**Effective diffusivity of point defects under local Frenkel equilibrium**

Self-interstitials I and vacancies V annihilate in pairs and are created in pairs. When this reaction is in equilibrium at every point, the two concentrations are no longer independent, and a single diffusion equation governs both.

**Premises and conventions**

C_I and C_V are numbers of defects per volume, both positive. The crystal is isothermal and uniformly doped, with a uniform Fermi level and no electric field. Each concentration counts all charge states of its species, whose fractions are then fixed, so that D_I and D_V are positive constants. Fluxes follow Fick's law, J_I = −D_I ∇C_I and J_V = −D_V ∇C_V. In the region considered, the pair reaction

I + V ⇌ undisturbed lattice

is the only source or sink of either defect. Its net recombination rate per volume is R, positive when pairs disappear. Local Frenkel equilibrium means

C_I C_V = K,  (1)

with K constant in space and time.

**Eliminating the reaction rate**

Conservation of each species gives

∂C_I/∂t = ∇·(D_I ∇C_I) − R,  (2)
∂C_V/∂t = ∇·(D_V ∇C_V) − R.  (3)

The same R stands in both equations because each event removes one defect of each kind. Condition (1) does not allow R to be set to zero: R takes whatever value keeps the product at K. Subtracting (3) from (2) removes it:

∂(C_I − C_V)/∂t = ∇·(D_I ∇C_I − D_V ∇C_V).  (4)

The difference W = C_I − C_V is therefore changed by transport alone.

**The equation for the interstitial field**

From (1), C_V = K/C_I. The chain rule gives

∂C_V/∂t = −(K/C_I²) ∂C_I/∂t = −(C_V/C_I) ∂C_I/∂t,
∇C_V = −(K/C_I²) ∇C_I = −(C_V/C_I) ∇C_I.  (5)

Inserting both relations in (4) turns each minus sign into a plus sign:

(1 + C_V/C_I) ∂C_I/∂t = ∇·[(D_I + D_V C_V/C_I) ∇C_I].  (6)

This equation is nonlinear, since C_V/C_I = K/C_I² depends on the unknown field. The factor on the left may not be moved inside the divergence unless its gradient is accounted for.

The conserved difference W has a simpler form. By (5), ∇W = (1 + C_V/C_I) ∇C_I, so the bracket in (6) equals

[(D_I + D_V C_V/C_I)/(1 + C_V/C_I)] ∇W.

Multiplying numerator and denominator by C_I gives

∂W/∂t = ∇·(D_eff ∇W),
D_eff = (D_I C_I + D_V C_V)/(C_I + C_V).  (7)

No smallness has been assumed in (7). Its coefficient is a function of W, because C_I is the positive root of C_I² − W C_I − K = 0, namely C_I = W/2 + √[(W/2)² + K], and C_V = C_I − W.

**Small disturbances**

Let the reference state be uniform, with C_I = I₀, C_V = V₀ and I₀V₀ = K. Write C_I = I₀ + u and C_V = V₀ + v, with |u| ≪ I₀, and keep terms of first order in u and its derivatives.

In (6), ∂u/∂t and ∇u are already of first order. Their coefficients are therefore taken at the reference state:

(1 + V₀/I₀) ∂u/∂t = (D_I + D_V V₀/I₀) ∇²u.

Division by the factor on the left gives

∂u/∂t = D_eff ∇²u,
D_eff = (D_I I₀ + D_V V₀)/(I₀ + V₀).  (8)

To the same order, (1) gives V₀u + I₀v = 0, or v = −(V₀/I₀)u. Since v is a constant multiple of u, it obeys the same diffusion equation. An excess of interstitials is accompanied by a deficit of vacancies, and both spread together.

The effective diffusivity is an average of D_I and D_V with the positive weights I₀/(I₀ + V₀) and V₀/(I₀ + V₀), which add up to 1. It therefore lies between D_I and D_V when these differ.

The recombination rate follows from (2) and (8):

R = (D_I − D_eff) ∇²u = [V₀(D_I − D_V)/(I₀ + V₀)] ∇²u.  (9)

For unequal diffusivities, R vanishes only where ∇²u does. Inserting (9) and v = −(V₀/I₀)u in the linearised equation (3) gives (8) again, so both balances are satisfied.

**The same result from a finite reaction rate**

Condition (1) can be obtained as a limit. Let the reaction obey the mass-action law R = k(C_I C_V − K), with a constant k > 0. To first order about the reference state, R = k(V₀u + I₀v), and

∂u/∂t = D_I ∇²u − k(V₀u + I₀v),
∂v/∂t = D_V ∇²v − k(V₀u + I₀v).  (10)

Take u = A cos(qx) exp(−st) and v = B cos(qx) exp(−st), with wavenumber q > 0. Then

(D_I q² + kV₀ − s)A + kI₀B = 0,
kV₀A + (D_V q² + kI₀ − s)B = 0.  (11)

A nonzero solution requires a vanishing determinant, hence

s² − Ss + P = 0,
S = (D_I + D_V)q² + k(I₀ + V₀),
P = D_I D_V q⁴ + kq²(D_I I₀ + D_V V₀).  (12)

The terms k²I₀V₀ have cancelled in P. The discriminant is

S² − 4P = [(D_I − D_V)q² + k(V₀ − I₀)]² + 4k²I₀V₀ > 0,

so both decay rates are real. The smaller one is

s₋ = [S − √(S² − 4P)]/2 = 2P/[S + √(S² − 4P)].  (13)

Now let k → ∞ at fixed q. Then S/k → I₀ + V₀, P/k → q²(D_I I₀ + D_V V₀) and P/k² → 0. Dividing numerator and denominator of (13) by k gives

s₋ → q²(D_I I₀ + D_V V₀)/(I₀ + V₀) = D_eff q².  (14)

The other root, s₊ = S − s₋, grows without bound, so its transient dies out ever faster. For the slow mode, the first line of (11) gives V₀A + I₀B = (s₋ − D_I q²)A/k → 0. This is the linearised form of (1). The reaction term k(V₀u + I₀v) nevertheless stays finite, in agreement with (9).

**Numerical illustration**

Consider a model intrinsic semiconductor held at 1100 °C, near defect equilibrium. Its parameters at this temperature are assumed: I₀ = 10¹³ cm⁻³, V₀ = 4 × 10¹³ cm⁻³, D_I = 10⁻⁵ cm²/s, D_V = 10⁻⁶ cm²/s and k = 10⁻¹¹ cm³/s. The numbers below belong to this model.

Equation (8) gives

D_eff = 2.80 × 10⁻⁶ cm²/s.

Vacancy transport supplies 28.6 percent of the numerator D_I I₀ + D_V V₀.

Let a small sinusoidal disturbance have the wavelength λ = 200 µm, so that q = 2π/λ. Under local equilibrium its amplitude falls by a factor e in the time

τ = 1/(D_eff q²) = λ²/(4π²D_eff) = 3.62 s.

After 5 s the fraction exp(−t/τ) = 0.251 of the initial amplitude remains, for interstitials and vacancies alike.

With the assumed finite k, equation (13) gives a slow decay time 1/s₋ that is longer than τ by 0.091 percent. For this wavelength and these parameters, the local-equilibrium result thus reproduces the slow decay of the two-species model to within half a percent.

The slow decay rate at finite k, divided by q², is compared with its local-equilibrium value D_eff as the wavelength λ varies, with I₀, V₀, D_I, D_V and k held at the values above. At long wavelengths the two agree. Towards short wavelengths s₋/q² falls below D_eff and approaches D_V, so that local equilibrium overestimates the slow decay rate there.

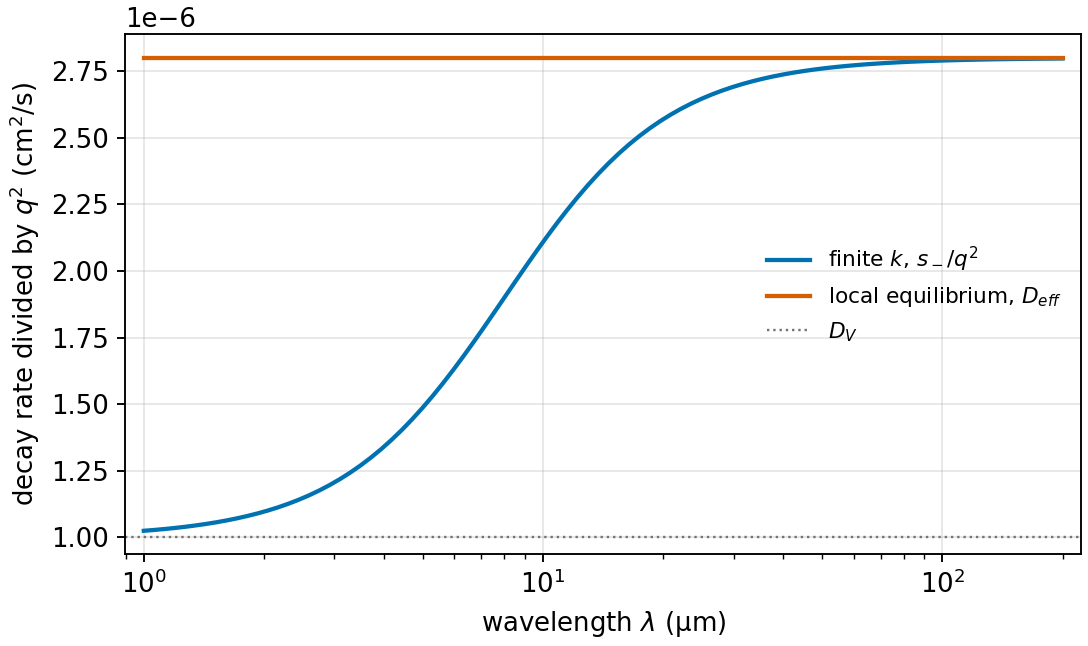

